# Dispersion fading of a chirped link: the small-signal assumption

**Conventions.** The optical field is the real part of $A(t)e^{i\omega_0 t}$. The source emits the power $P=P_0(1+m\cos\Omega t)$ with $0<m<1$ and $\Omega=2\pi f$. Its phase $\phi$ obeys $\dot\phi=(a/2)\,\dot P/P$, with a constant chirp parameter $a$. The fibre has length $L$ and dispersion $D>0$ at the carrier wavelength $\lambda$. It is linear, its loss is independent of frequency, and its spectral phase is kept to second order in the offset from the carrier. The detector current is proportional to $|A|^2$. Define
$$\theta=\frac{\pi\lambda^2DLf^2}{c}.$$

## Statement

To first order in $m$, the detected RF power at $f$ is proportional to $(1+a^2)\cos^2(\theta+\arctan a)$. Its first null lies at
$$\theta_0=\frac{\pi}{2}-\arctan a,\qquad f_0=\sqrt{\frac{c\,\theta_0}{\pi\lambda^2DL}}.$$
For $a=0$ this is $f_0=\sqrt{c/(2\lambda^2DL)}$.

When the small-signal assumption is dropped, the coefficient of $\cos\Omega t$ in the current, relative to the mean current, becomes
$$u=m(\cos\theta-a\sin\theta)+\frac{m^3(1+a^2)}{8}\sin^2\theta\,(\cos\theta+a\sin\theta)+O(m^5).$$
The first null then moves by
$$\delta\theta=\frac{m^2a}{4(1+a^2)},\qquad \frac{\delta f}{f_0}=\frac{\delta\theta}{2\theta_0},$$
both to order $m^2$. For $a=0$ the null at $\theta=\pi/2$ stays in place to all orders in $m$.

## Where the assumption enters

Integrating the chirp relation gives $\phi=(a/2)\ln(P/P_0)$, up to a constant phase. The launched field is therefore
$$\frac{A}{\sqrt{P_0}}=(1+m\cos\Omega t)^s,\qquad s=\frac{1+ia}{2}.$$
The small-signal result replaces this power by $1+sm\cos\Omega t$ and drops products of sidebands at detection. Both steps discard terms of higher order in $m$.

## Proof

**Fibre.** Write the launched field as $\sum_n a_ne^{in\Omega t}$, where $a_{-n}=a_n$. In retarded time, and apart from a common factor, the fibre multiplies component $n$ by $e^{-i\beta_2n^2\Omega^2L/2}$. Since $\beta_2=-\lambda^2D/(2\pi c)$, this factor is $e^{in^2\theta}$. Collecting the beats between neighbouring components gives
$$u=4\,\mathrm{Re}\sum_{n\ge0}a_{n+1}a_n^*e^{i(2n+1)\theta}.$$
This sum is normalised to the mean current, because $\sum_n|a_n|^2=1$.

**Coefficients.** The binomial series gives, to third order,
$$a_0=1+\frac{s(s-1)}{4}m^2,\quad a_1=\frac{s}{2}m+\frac{s(s-1)(s-2)}{16}m^3,\quad a_2=\frac{s(s-1)}{8}m^2.$$

**First order.** The term $n=0$ gives
$$m\,\mathrm{Re}[(1+ia)e^{i\theta}]=m(\cos\theta-a\sin\theta)=m\sqrt{1+a^2}\cos(\theta+\arctan a).$$
Its square is the small-signal power law.

**Third order.** The terms $n=0$ and $n=1$ contribute. With $s-1=-s^*$ and $|s|^2=(1+a^2)/4$ they combine to
$$-\frac{m^3|s|^2}{4}\,\mathrm{Re}\left[(3s-2)e^{i\theta}+s^*e^{3i\theta}\right].$$
The real part equals
$$\tfrac12\left[\cos3\theta-\cos\theta+a(\sin3\theta-3\sin\theta)\right]=-2\sin^2\theta\,(\cos\theta+a\sin\theta),$$
which gives the stated correction. It vanishes at $\theta=0$, where the detector recovers the launched sinusoidal power.

**Null.** At $\theta_0$, $\sin\theta_0=1/\sqrt{1+a^2}$ and $\cos\theta_0=a/\sqrt{1+a^2}$. The cubic term there is $m^3a/(4\sqrt{1+a^2})$, and the slope of the linear term is $-m\sqrt{1+a^2}$. Setting $u=0$ gives $\delta\theta$. Because $\theta\propto f^2$, the relative frequency shift is half the relative shift of $\theta$.

For $a=0$ all $a_n$ are real. Each term of the sum is then proportional to $\cos[(2n+1)\theta]$, which vanishes at $\theta=\pi/2$. ∎

## Size at 1331 nm over 10 km

The model link has an assumed dispersion $D=$ 1.9 ps/(nm km), an assumed chirp parameter $a=$ 0.8 and an assumed modulation index $m=$ 0.3. Its small-signal null lies at 50.40 GHz. With $a=0$ it would lie at 66.73 GHz.

| Calculation | Upward shift of the null (GHz) |
|---|---:|
| Correction of order $m^2$ | 0.309 |
| Sum with harmonics up to $n=4$ | 0.325 |

The order-$m^2$ shift is 0.61 % of $f_0$. At $f_0$ itself the small-signal formula predicts zero RF power. The cubic term leaves a power of -37.0 dB relative to the same link at $L=0$ with the same mean detector current.

The null keeps its narrow shape but moves to a higher frequency when the harmonics are included. The curves give the detected RF power around $f_0$, relative to $L=0$ at the same mean detector current, for $\lambda=$ 1331 nm, $L=$ 10 km, $D=$ 1.9 ps/(nm km), $a=$ 0.8 and $m=$ 0.3. Below the crossing between the two nulls the small-signal formula gives too little power, and above it too much.

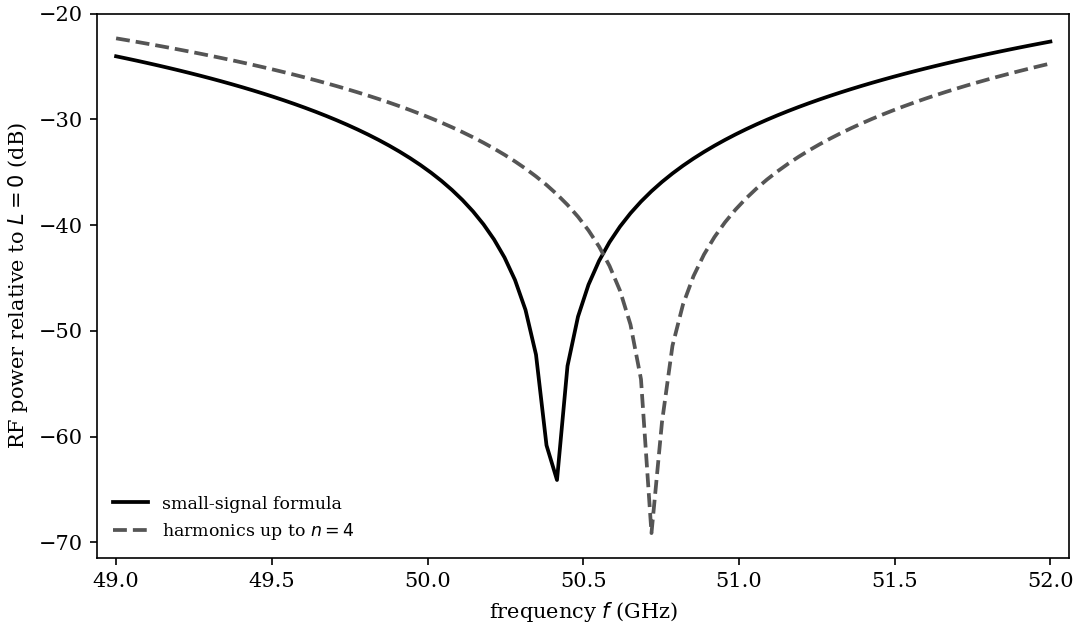

